## Problem

A model semiconductor layer carries heat by phonons of one speed $v$ and one relaxation time $\tau$. Its phonon heat capacity per volume is $C$. A simulation of the layer keeps the energy density and the heat flux and takes the second angular moment of the phonon distribution as isotropic. The readings below were made for this exercise and rounded as data are.

In the grating runs, a heating pulse imprints the temperature profile $T=T_0+\theta_0\cos kx$ with period $\Lambda=2\pi/k$ and leaves the heat flux at zero. The amplitude $\theta(t)$ then falls, changes sign and reaches a first minimum at time $t_1$. The recorded ratio is $r=-\theta(t_1)/\theta_0$.

| Run | $\Lambda$ (nm) | $t_1$ (ps) | $r$ |
|---|---|---|---|
| A | 500 | 74.2 ± 0.5 | 0.476 ± 0.005 |
| B | 800 | 125 ± 1 | 0.292 ± 0.005 |

In a steady run, a uniform temperature gradient of magnitude $g=$ 100 K/mm carries a flux of magnitude $q_s=$ 24.0 ± 0.5 W/mm².

The ± values are standard uncertainties that include rounding, and the errors are independent. $\Lambda$ and $g$ are free of error. Temperature differences are small enough for $C$, $v$ and $\tau$ to be constants.

1. Derive the heat equation of the model and its signal speed.
2. Infer $\tau$, $v$ and $C$ from run A and the steady run.
3. Derive the uncertainties of the results.
4. Use run B to test the model.

## Solution

### 1. From the Boltzmann equation to the heat equation

Let $e(\mathbf r,\mathbf s,t)$ be the phonon energy per volume and solid angle, counted from equilibrium at $T_0$, for phonons moving along the unit vector $\mathbf s$. The gray relaxation-time equation is

$$\frac{\partial e}{\partial t}+v\,\mathbf s\cdot\nabla e=\frac{1}{\tau}\left(\frac{u}{4\pi}-e\right),\qquad u=\int e\,d\Omega=C(T-T_0).$$

The right-hand side relaxes $e$ towards an isotropic distribution of the same energy density. The heat flux is $\mathbf q=v\int\mathbf s\,e\,d\Omega$.

**Energy moment.** Integration over all directions makes the right-hand side vanish:

$$C\frac{\partial T}{\partial t}+\nabla\cdot\mathbf q=0.$$

**Flux moment.** Multiplication by $v\mathbf s$ and integration give

$$\frac{\partial q_i}{\partial t}+v^2\sum_j\frac{\partial M_{ij}}{\partial x_j}=-\frac{q_i}{\tau},\qquad M_{ij}=\int s_is_j\,e\,d\Omega,$$

because $\int\mathbf s\,d\Omega=0$ removes the $u$ term.

**Closure.** An isotropic second moment has the form $M_{ij}=A\,\delta_{ij}$. Its trace is $\int|\mathbf s|^2e\,d\Omega=u$, so $A=u/3$. The distribution $e=(u+3\,\mathbf s\cdot\mathbf q/v)/(4\pi)$ has this property and reproduces both $u$ and $\mathbf q$. The flux equation becomes the Cattaneo–Vernotte law

$$\tau\frac{\partial\mathbf q}{\partial t}+\mathbf q=-\kappa\nabla T,\qquad \kappa=\frac{Cv^2\tau}{3}.$$

Take its divergence and insert $\nabla\cdot\mathbf q=-C\,\partial T/\partial t$. Division by $C$ gives

$$\tau\frac{\partial^2T}{\partial t^2}+\frac{\partial T}{\partial t}=\alpha\nabla^2T,\qquad \alpha=\frac{\kappa}{C}=\frac{v^2\tau}{3}.$$

**Signal speed.** In one dimension, set $c_s=\sqrt{\alpha/\tau}$ and $w_\pm=c_sC(T-T_0)\pm q$. The energy and flux equations combine to

$$\frac{\partial w_\pm}{\partial t}\pm c_s\frac{\partial w_\pm}{\partial x}=\mp\frac{q}{\tau},\qquad q=\frac{w_+-w_-}{2}.$$

The characteristics are $x=\pm c_st+\text{const}$. If $T-T_0$ and $q$ vanish initially on an interval, they remain zero at each point until a characteristic from outside the interval arrives. Disturbances therefore spread at most at

$$c_s=\sqrt{\frac{\alpha}{\tau}}=\frac{v}{\sqrt3}.$$

This is the signal speed of the closed two-moment model. In the Boltzmann equation before closure, the streaming term moves each phonon at $v$.

### 2. Inversion of the readings

**Motion of the grating.** Inserting $T=T_0+\theta(t)\cos kx$ into the heat equation gives

$$\tau\ddot\theta+\dot\theta+\alpha k^2\theta=0.$$

Zero initial flux means $\dot\theta(0)=0$ by the energy equation. With

$$\gamma=\frac{1}{2\tau},\qquad \omega^2=\frac{\alpha k^2}{\tau}-\gamma^2>0,$$

the solution and its derivative are

$$\theta=\theta_0e^{-\gamma t}\left(\cos\omega t+\frac{\gamma}{\omega}\sin\omega t\right),\qquad \dot\theta=-\theta_0\frac{\omega^2+\gamma^2}{\omega}\,e^{-\gamma t}\sin\omega t.$$

The first extremum after the start lies at $\omega t_1=\pi$. It is a minimum of value $-\theta_0e^{-\gamma t_1}$, so $r=e^{-\gamma t_1}$.

The sign change also rules out Fourier's law for these readings. For $\tau\to0$ at fixed $\alpha$, the equation reduces to $\dot\theta=-\alpha k^2\theta$, whose solution $\theta_0e^{-\alpha k^2t}$ keeps its sign.

**Parameters.** Define $L=-\ln r$. Then $\gamma=L/t_1$ and $\omega=\pi/t_1$. Since $c_s^2k^2=\omega^2+\gamma^2$,

$$\boxed{\tau=\frac{t_1}{2L},\qquad v=\frac{\sqrt3\,\Lambda}{2\pi t_1}\sqrt{\pi^2+L^2}}$$

and

$$\alpha=\frac{v^2\tau}{3}=\frac{\Lambda^2(\pi^2+L^2)}{8\pi^2L\,t_1}.$$

In the steady run $\partial\mathbf q/\partial t=0$, so $\kappa=q_s/g$ and

$$\boxed{C=\frac{q_s}{g\,\alpha}}.$$

**Numbers from run A and the steady run.**

- $L=$ 0.742
- $\tau=$ 50.0 ps
- $v=$ 6.00 km/s, hence $c_s=$ 3.46 km/s
- $\alpha=$ 5.99 cm²/s
- $\kappa=$ 240 W/(m K)
- $C=$ 0.401 J/(cm³ K)

**Mean free path.** The product $\ell=v\tau$ is

$$\ell=\frac{\sqrt3\,\Lambda}{4\pi}\,\frac{\sqrt{\pi^2+L^2}}{L}.$$

The time $t_1$ has cancelled, so the grating period and the amplitude ratio fix $\ell$. Run A gives $\ell=$ 299.7 nm.

**Condition for a minimum.** The requirement $\omega^2>0$ reads $4\alpha\tau k^2>1$, or $\Lambda<4\pi\ell/\sqrt3$. With the inferred $\ell$ this limit is 2170 nm, and both grating periods lie below it.

### 3. How the errors carry through

Write $a=\delta t_1/t_1$, $b=\delta r/r$ and $d=\delta q_s/q_s$ for small relative errors. From $L=-\ln r$ follows $\delta L=-b$. Differentiating the logarithms of the results gives

$$\frac{\delta\tau}{\tau}=a+\frac{b}{L},\qquad
\frac{\delta v}{v}=-a-\frac{L}{\pi^2+L^2}\,b,$$

$$\frac{\delta C}{C}=d+a-\frac{\pi^2-L^2}{L(\pi^2+L^2)}\,b,\qquad
\frac{\delta\ell}{\ell}=\frac{\pi^2}{L(\pi^2+L^2)}\,b.$$

The errors of the readings are independent, so their contributions add in squares. With $\sigma_a$, $\sigma_b$ and $\sigma_d$ as the relative standard uncertainties,

$$\left(\frac{\sigma_\tau}{\tau}\right)^2=\sigma_a^2+\frac{\sigma_b^2}{L^2},\qquad
\left(\frac{\sigma_v}{v}\right)^2=\sigma_a^2+\frac{L^2\sigma_b^2}{(\pi^2+L^2)^2},$$

$$\left(\frac{\sigma_C}{C}\right)^2=\sigma_d^2+\sigma_a^2+\frac{(\pi^2-L^2)^2\sigma_b^2}{L^2(\pi^2+L^2)^2}.$$

The results are:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $\tau$ (ps) | 50.0 | 0.8 |
| $v$ (km/s) | 6.00 | 0.04 |
| $C$ (J/(cm³ K)) | 0.401 | 0.010 |
| $\ell$ (nm) | 299.7 | 4.0 |

**Which reading matters.** For $\tau$, the amplitude ratio contributes more than the time. For $v$, the time contributes more than the ratio. For $C$, the steady flux contributes more to the squared uncertainty than both grating readings together.

**Correlation.** The same readings enter $\tau$ and $v$, so the errors of these two results are not independent. The product of their error formulas averages to

$$\frac{\operatorname{cov}(\tau,v)}{\tau v}=-\sigma_a^2-\frac{\sigma_b^2}{\pi^2+L^2}.$$

The correlation coefficient is −0.53. Its negative sign makes the uncertainty of $\ell=v\tau$ smaller than the square sum of the separate uncertainties of $v$ and $\tau$.

**Check of the linear step.** Repeating the inversion for $\tau$ with $r$ raised and lowered by its standard uncertainty gives 50.69 ps and 49.28 ps. Half their difference is 0.707 ps, while the linear formula gives 0.707 ps.

**Choice of period.** The equations for $\gamma$ and $\omega$ give $L=\pi/\sqrt{4\alpha\tau k^2-1}$. A shorter period raises $k$ and lowers $L$. At a fixed relative error of $r$, the term $b/L$ in the error of $\tau$ then grows.

### 4. Test with the second grating

The parameters $\tau$ and $v$ must not depend on $\Lambda$. The boxed formulas applied to run B give

- $\tau=$ 50.8 ± 0.8 ps
- $v=$ 5.95 ± 0.05 km/s

Runs A and B have independent errors, so the variance of a difference is the sum of the two variances. In units of the resulting standard uncertainty, the runs differ by 0.70 in $\tau$ and by 0.69 in $v$. Both differences are below one standard uncertainty, so the two runs are consistent with one pair $(\tau,v)$.

Do the parameters from run A also predict the minimum of run B? The curves show $\theta(t)/\theta_0$ for $\Lambda=$ 500 nm (run A) and 800 nm (run B), both calculated with $\tau=$ 50.0 ps and $v=$ 6.00 km/s from run A, and the points are the recorded minima. The point of run A lies on its curve by construction, while the point of run B, which did not enter the curves, lies close to the predicted minimum.

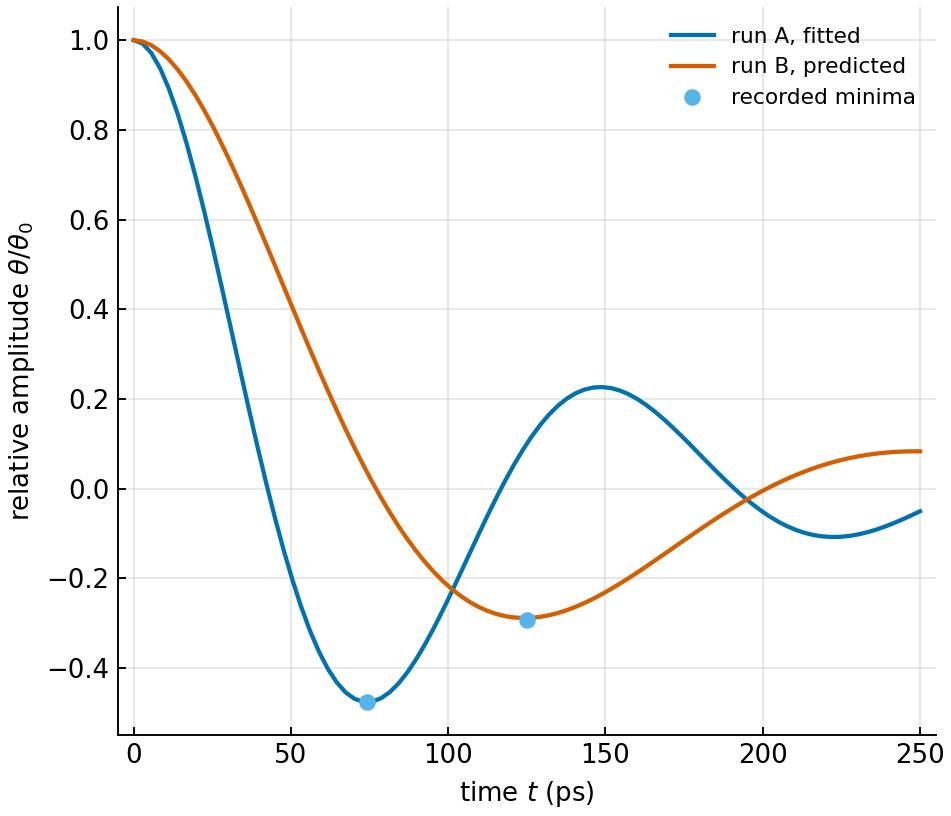

**Answer.** The model parameters are $\tau=$ 50.0 ± 0.8 ps, $v=$ 6.00 ± 0.04 km/s and $C=$ 0.401 ± 0.010 J/(cm³ K). They hold under the premises of a single phonon speed, a single relaxation time, small temperature differences and an isotropic second moment.